# Appendix A. Response of a density-dependent solvent cavity at a jellium surface

A continuum solvent whose permittivity is a function of the electron density adds a term to the Kohn–Sham potential. This appendix derives that term and evaluates it for a jellium model of aluminium in a dielectric that stands for acetonitrile. It then predicts how the term, the surface potential step and the solvation energy respond when one condition is changed, and checks each prediction by calculation.

## A.1 Potential and forces

Hartree atomic units and Gaussian electrostatics are used in all formulas. The electron number density $n(\mathbf r)$ is positive, and the charge density is $\rho=\rho_+-n$, where $\rho_+$ belongs to the ions or the jellium background and to any fixed countercharge. The solvent is local, isotropic and linear in the field. Its permittivity $\varepsilon(n)$ falls monotonically from the static value $\varepsilon_s$ at $n=0$ to 1 at high density. The whole system is neutral, and surface terms vanish on integration by parts. The solvent enters the energy through the electrostatic functional

$$E_{\rm es}[n]=\max_\phi\int\Big[\rho\,\phi-\frac{\varepsilon(n)}{8\pi}|\nabla\phi|^2\Big]d^3r .\tag{A1}$$

The maximizing potential obeys $\nabla\cdot(\varepsilon\nabla\phi)=-4\pi\rho$, and at the maximum $E_{\rm es}=\int\varepsilon|\nabla\phi|^2\,d^3r/8\pi$.

A variation $\delta n$ changes $\rho$ by $-\delta n$ and $\varepsilon$ by $\varepsilon'(n)\,\delta n$. It also changes $\phi$, but this contributes nothing at first order because (A1) is stationary in $\phi$. With the total energy $E=T_s+E_{\rm xc}+E_{\rm es}$, where $T_s$ and $E_{\rm xc}$ are the non-interacting kinetic and exchange–correlation energies, the Kohn–Sham potential is therefore

$$v_{\rm KS}=-\phi+v_{\rm xc}+v_\varepsilon,\qquad v_\varepsilon=-\frac{1}{8\pi}\,\varepsilon'(n)\,|\nabla\phi|^2 .\tag{A2}$$

Since $\varepsilon'\le0$, the new term is repulsive or zero. Electrons added at a point displace dielectric there, and the screening of the local field is weakened.

For the forces, let $\rho_+$ consist of rigid distributions $\rho_I(\mathbf r-\mathbf R_I)$, and let $n$ minimize $E$ at fixed electron number. Then $\delta E/\delta n$ is a constant, and the change of $n$ caused by a displacement costs no energy at first order. The permittivity has no explicit dependence on $\mathbf R_I$, so the remaining derivative acts on $\rho_I$:

$$\mathbf F_I=-\int\phi\,\frac{\partial\rho_I}{\partial\mathbf R_I}\,d^3r=-\int\rho_I\,\nabla\phi\;d^3r .\tag{A3}$$

This is the Hellmann–Feynman form with the screened potential. It rests on the stationarity of $E$, which requires $v_\varepsilon$ to be included in the Kohn–Sham equations.

## A.2 Two switching functions

The Fattebert–Gygi permittivity has a threshold density $n_0$ and a steepness $\beta$:

$$\varepsilon(n)=1+\frac{\varepsilon_s-1}{1+(n/n_0)^{2\beta}} .\tag{A4}$$

Its slope is nonzero at every positive density.

The self-consistent continuum solvation (SCCS) model switches $\ln\varepsilon$ within a window $n_{\min}<n<n_{\max}$. With $\lambda=\ln\varepsilon_s$ and $L=\ln(n_{\max}/n_{\min})$,

$$\ln\varepsilon=\lambda\,s(t),\qquad s(t)=t-\frac{\sin2\pi t}{2\pi},\qquad t=\frac{\ln(n_{\max}/n)}{L}.\tag{A5}$$

Above the window $\varepsilon=1$, and below it $\varepsilon=\varepsilon_s$. Because $s'(t)=2\sin^2\pi t$,

$$\frac{d\ln\varepsilon}{d\ln n}=-\frac{2\lambda}{L}\sin^2\pi t .\tag{A6}$$

The slope vanishes at both ends, so $\nabla\ln\varepsilon$ and $v_\varepsilon$ are continuous and confined to the window. Its magnitude peaks at $2\lambda/L$ for $t=1/2$, where the density is $n_c=\sqrt{n_{\max}n_{\min}}$. The SCCS form is used below unless (A4) is named.

## A.3 The planar model

A positive background of density $\bar n$ fills the half-space $z<0$. The electron profile is prescribed as

$$n(z)=\begin{cases}\bar n\,\big[1-\tfrac12e^{a(z-z_0)}\big],&z<z_0,\\[2pt] \tfrac12\bar n\,e^{-a(z-z_0)},&z>z_0.\end{cases}\tag{A7}$$

The metal then carries a charge $\sigma=-\bar n z_0$ per unit area, which is compensated by a sheet far out in the solvent. We set $a=2\sqrt{2W}$, the decay constant of the density of an orbital lying an energy $W$ below a flat barrier, and identify $W$ with the work function. The profile is not relaxed in the solvent, so all results are responses at prescribed density. The window is required to lie in the exponential tail and outside the background.

In planar geometry Gauss's law fixes the displacement $D=-\varepsilon\,d\phi/dz$ independently of $\varepsilon$. The electrons beyond a point of the tail number $n/a$ per unit area, so there

$$D=4\pi\Big(\sigma+\frac na\Big),\qquad v_\varepsilon=\frac{D^2}{8\pi}\,\frac{d(1/\varepsilon)}{dn}.\tag{A8}$$

The potential is thus governed by the slope of $1/\varepsilon$. Define the weight $w(t)=-d(1/\varepsilon)/dt=\lambda s'(t)\,e^{-\lambda s(t)}$. Since $dt/dn=-1/(Ln)$,

$$v_\varepsilon(t)=\frac{2\pi n}{a^2L}\Big(1+\frac{a\sigma}{n}\Big)^2w(t),\qquad n=n_c\,e^{L(1/2-t)} .\tag{A9}$$

The integrated effects of the solvent are expressed by the moments

$$M_k=\int_0^1n^k\,w(t)\,dt=k\int_0^{n_{\max}}n^{k-1}\Big(1-\frac1\varepsilon\Big)dn .\tag{A10}$$

The second form follows by parts for $k\ge1$, and the first gives $M_0=1-1/\varepsilon_s$.

**Potential step and energy.** For the neutral surface the electrostatic step is $\Delta=\phi(-\infty)-\phi(+\infty)=\int(D/\varepsilon)\,dz$, and the electrostatic energy per unit area is $\gamma=\int D^2/(8\pi\varepsilon)\,dz$. Subtracting the vacuum values and substituting $D=4\pi n/a$ and $dz=-dn/(an)$ gives the solvent contributions

$$\delta\Delta=-\frac{4\pi M_1}{a^2},\qquad \delta\gamma=-\frac{\pi M_2}{a^3}.\tag{A11}$$

Both are negative: the solvent lowers the electrostatic barrier for an outgoing electron, and it lowers the energy.

**Height of the potential.** At $\sigma=0$ the logarithmic derivative of (A9) vanishes at the point $t_*$ that solves

$$2\pi\cot\pi t_*=L+2\lambda\sin^2\pi t_* .\tag{A12}$$

On $0<t<1/2$ the left side falls from infinity to zero while the right side rises, and on $1/2\le t<1$ the two sides differ in sign or the left is zero. There is therefore a single maximum, and it lies on the metal side of the window's centre. Its height is written $v_*$, and the density there is $n_*$.

**Force on the electrons.** The potential $v_\varepsilon$ exerts a force $-\int n\,(dv_\varepsilon/dz)\,dz=-P$ per unit area. Integration by parts and (A8) give

$$P=\int v_\varepsilon\,dn=2\pi\Big(\frac{M_2}{a^2}+\frac{2\sigma M_1}{a}+\sigma^2M_0\Big).\tag{A13}$$

As $P$ is positive, this force points into the metal. At the neutral surface, screening also reduces the field from $D$ to $D/\varepsilon$, which adds an outward force $\int nD\,(1-1/\varepsilon)\,dz=2\pi M_2/a^2$ on the electrons. The two forces cancel. The background lies where $\varepsilon=1$, so the integral (A3) for it receives no solvent contribution. The net solvent force is then zero, as required by the invariance of $\delta\gamma$ under a translation of the whole metal. Without $v_\varepsilon$, a net outward force $P$ per unit area would remain.

## A.4 Reference state

The jellium has an assumed density parameter $r_s$ = 2 bohr, with $\bar n=3/(4\pi r_s^3)$ = 0.0298 bohr$^{-3}$. For $W$ we take the compiled work function of Al(100), 4.31 eV (Tran, 2019), which gives $a$ = 1.13 bohr$^{-1}$. The dielectric that stands for acetonitrile has an assumed $\varepsilon_s$ = 36. The assumed thresholds are $n_{\max}$ = 0.005 bohr$^{-3}$ and $n_{\min}$ = 0.0001 bohr$^{-3}$. All the numbers that follow belong to this model.

These inputs give $\lambda$ = 3.58, $L$ = 3.91 and a peak slope $2\lambda/L$ = 1.83. At the neutral surface the window extends from 0.514 Å to 2.35 Å beyond the edge of the background. Equation (A12) gives $t_*$ = 0.231, where $s(t_*)$ = 0.0732 and $n_*$ = 0.00202 bohr$^{-3}$. The permittivity at that point is 1.30, against 6 at the centre of the window.

The reference values are $v_*$ = 170 meV, $\delta\Delta$ = −0.398 V, $\delta\gamma$ = −9.71 mJ/m² and $P$ = 413 MPa. None of their formulas contains $\bar n$. A change of $r_s$ at fixed $a$ therefore moves the window and leaves all four unchanged, provided that $n_{\max}<\bar n/2$.

## A.5 The question and the predictions

In which direction, and by what factor, do these quantities change under each of the following modifications of the reference state?

1. The permittivity $\varepsilon_s$ is doubled.
2. Both density thresholds are doubled.
3. The work function is multiplied by 1.1.
4. The logarithmic width $L$ is halved at fixed $n_c$.
5. The metal is given a charge of ±0.01 C/m².
6. The permittivity is doubled with (A4) as the switching function.

One device serves for several of these. Evaluating the modified (A9) at the old $t_*$ gives a *fixed-point estimate* of the new height. A maximum is no smaller than any other value of the function, so the estimate is a lower bound. Its error is of second order in the change, because the old curve is stationary at $t_*$.

### Change 1: a more polar solvent

A sharp cavity at a fixed density would give moments proportional to $1-1/\varepsilon_s$, which grows by the factor $B$ = 1.01. In the SCCS model $\lambda$ rises to $\lambda_1=\lambda+\ln2$, and the permittivity grows throughout the window. The integrand in the second form of (A10) is multiplied by

$$r(s)=\frac{1-e^{-\lambda_1s}}{1-e^{-\lambda s}} .$$

We have $d\ln r/ds=[f(\lambda_1s)-f(\lambda s)]/s$ with $f(u)=u/(e^u-1)$, and $f$ is a decreasing function. Hence $r$ falls from $\lambda_1/\lambda$ = 1.19 at $s\to0$ to $B$ at $s=1$.

Each moment is multiplied by a weighted mean of $r$, so the magnitudes of $\delta\Delta$ and $\delta\gamma$ both grow by factors between these limits. The weight for $M_2$ favours higher densities, where $s$ is small and $r$ is large. The energy must therefore respond more strongly than the step. For the height, the fixed-point estimate is $(\lambda_1/\lambda)\,2^{-s(t_*)}$ = 1.13, which as a lower bound above 1 establishes an increase.

### Change 2: a tighter cavity

Doubling both thresholds leaves $L$, $w(t)$ and $t_*$ unchanged and doubles the density at each $t$. The window moves toward the metal by $(\ln2)/a$ = 0.326 Å and still lies in the tail. At each $t$, the factor $D^2$ in (A8) is multiplied by 4 and the slope $d(1/\varepsilon)/dn$ by 1/2, so $v_*$ doubles. Since $M_k$ is multiplied by $2^k$, the step $\delta\Delta$ doubles, while $\delta\gamma$ and $P$ are multiplied by 4.

### Change 3: a larger work function

A larger $W$ makes the tail steeper. Less charge then lies beyond the point at which the density has a given value, and the field in the window is weaker. The moments do not depend on $a$, and $a^2$ is proportional to $W$. By (A9) and (A11), $v_*$ and $\delta\Delta$ scale as $1/W$ and are multiplied by 0.909. The energy contains one more power of $1/a$, so it scales as $W^{-3/2}$ and is multiplied by 0.867.

### Change 4: a narrower window

Halving $L$ doubles the peak slope (A6) and the factor $1/L$ in (A9). It also draws every point of the window toward $n_c$. Because $t_*<1/2$, the density at $t_*$ falls, by the factor

$$\eta=\exp\!\Big[-\frac L2\Big(\frac12-t_*\Big)\Big],$$

which equals 0.591. The two effects oppose each other, and the fixed-point estimate of the height ratio is $2\eta$ = 1.18. The height therefore increases, although the lower density offsets most of the doubling in this estimate.

The moments have no factor $1/L$, and $w(t)$ is unchanged. The integrand $n\,w$ of $M_1$ is proportional to $v_\varepsilon$ and peaks at $t_*$. Assigning the density factor at that point to the whole integral predicts ratios of about $\eta$ for $\delta\Delta$ and about $\eta^2$ = 0.349 for $\delta\gamma$. The potential should thus become higher while the step and the energy shrink in magnitude.

### Change 5: a charged surface

Positive charge on the metal adds to the field produced by the electron tail, and a small negative charge subtracts from it. With $a\sigma/n_*$ = ±0.0972, the fixed-point estimate $(1+a\sigma/n_*)^2$ is 1.20 for the positive charge and 0.815 for the negative one. The response has a term linear in $\sigma$ because the neutral surface already has a field in the window.

The ratio $a|\sigma|/n$ grows outward. The maximum should therefore move outward for positive charge and inward for negative charge. For a charged surface $v_*$ denotes the maximum on $0<t<1/2$, and we follow $v_*$ and $P$, since (A11) was derived for $\sigma=0$.

### Change 6: the Fattebert–Gygi cavity

With $y=(n/n_0)^{2\beta}/\varepsilon_s$, equation (A4) becomes $1/\varepsilon=1-(1-1/\varepsilon_s)/(1+y)$. The inverse permittivity thus switches around $y=1$, at the density $n_0\,\varepsilon_s^{1/2\beta}$. Raising $\varepsilon_s$ moves this point toward the metal, as in change 2. In the tail of the neutral surface, (A8) gives

$$v_\varepsilon=\frac{4\pi\beta n_0}{a^2}\Big(1-\frac1{\varepsilon_s}\Big)(\varepsilon_sy)^{1/2\beta}\frac{y}{(1+y)^2},\tag{A14}$$

where the exponent $1/2\beta$ means $1/(2\beta)$. For $\beta>1/2$ the maximum is at $y_*=(2\beta+1)/(2\beta-1)$, independent of $\varepsilon_s$. Doubling $\varepsilon_s$ therefore multiplies the height by $2^{1/2\beta}B$, provided that the maximum stays in the tail. For an assumed $\beta$ = 1.3 the predicted factor is 1.32. It exceeds the largest factor, $\lambda_1/\lambda$, by which change 1 can multiply (A9) at any $t$.

## A.6 Calculated responses

For changes 1 to 4, the root of (A12) and the integrals (A10) are evaluated with the modified parameters. Ratios to the reference state are given in parentheses.

| Case | $v_*$ (meV) | $\delta\Delta$ (V) | $\delta\gamma$ (mJ/m²) |
|---|---|---|---|
| Reference | 170 | −0.398 | −9.71 |
| 1. Permittivity doubled | 193 (1.137) | −0.430 (1.080) | −10.9 (1.121) |
| 2. Thresholds doubled | 340 (2.000) | −0.796 (2.000) | −38.9 (4.000) |
| 3. Work function raised | 154 (0.909) | −0.362 (0.909) | −8.42 (0.867) |
| 4. Width halved | 207 (1.218) | −0.262 (0.659) | −3.57 (0.368) |

In change 1 the step and energy ratios lie between the predicted limits, and the energy ratio is the larger. Changes 2 and 3 follow the scaling laws. In change 4 the height rises while the step and the energy fall in magnitude, and the estimates $\eta$ and $\eta^2$ differ from the calculated ratios by 10% and 5.1%, respectively. The calculated height exceeds its fixed-point estimate by 0.26% in change 1 and by 3.0% in change 4.

Compared with the reference profile of $v_\varepsilon$, which peaks at 170 meV a distance 0.94 Å beyond the background, the profiles for changes 1 and 3 differ only modestly, while that for change 2 is twice as high and lies closer to the metal. The figure shows (A9) against $z$ at $\sigma=0$, with one condition changed in each curve and the others held at their reference values. Halving $L$ moves the peak outward and makes it higher but much narrower, which is how $v_*$ can rise while the step $\delta\Delta$, proportional at fixed $a$ to the area under the curve, shrinks in magnitude.

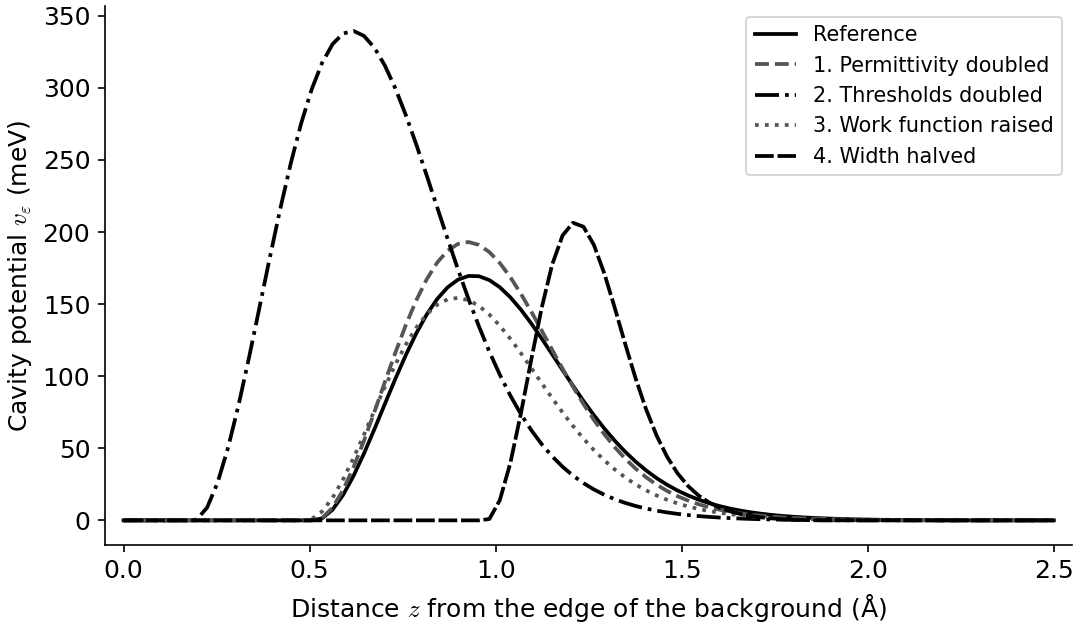

For change 5, the height comes from maximizing (A9) numerically and the force from (A13).

| $\sigma$ (C/m²) | Position $t$ of maximum | $v_*$ (meV) | Predicted ratio | Calculated ratio | $P$ (MPa) |
|---|---|---|---|---|---|
| +0.01 | 0.242 | 205 | 1.204 | 1.208 | 503 |
| 0 | 0.231 | 170 | 1 | 1 | 413 |
| −0.01 | 0.220 | 139 | 0.815 | 0.819 | 334 |

The maximum moves in the predicted directions, and both heights exceed their estimates by less than 1%. Equation (A13) is a parabola in $\sigma$ with its minimum at $\sigma=-M_1/(aM_0)$, which is −0.0771 C/m². The inward force of the cavity is therefore weakest at a negatively charged surface.

For change 6, take an assumed $n_0$ = 0.0004 bohr$^{-3}$. Equation (A14) gives a height of 158 meV at the reference permittivity. Numerical maximization of (A8) at the doubled permittivity gives 209 meV, and both maxima lie in the tail. The ratio is 1.324, as predicted, against 1.137 for the SCCS cavity. The response of the Kohn–Sham potential to a change of solvent thus depends on the switching function as well as on the two permittivities.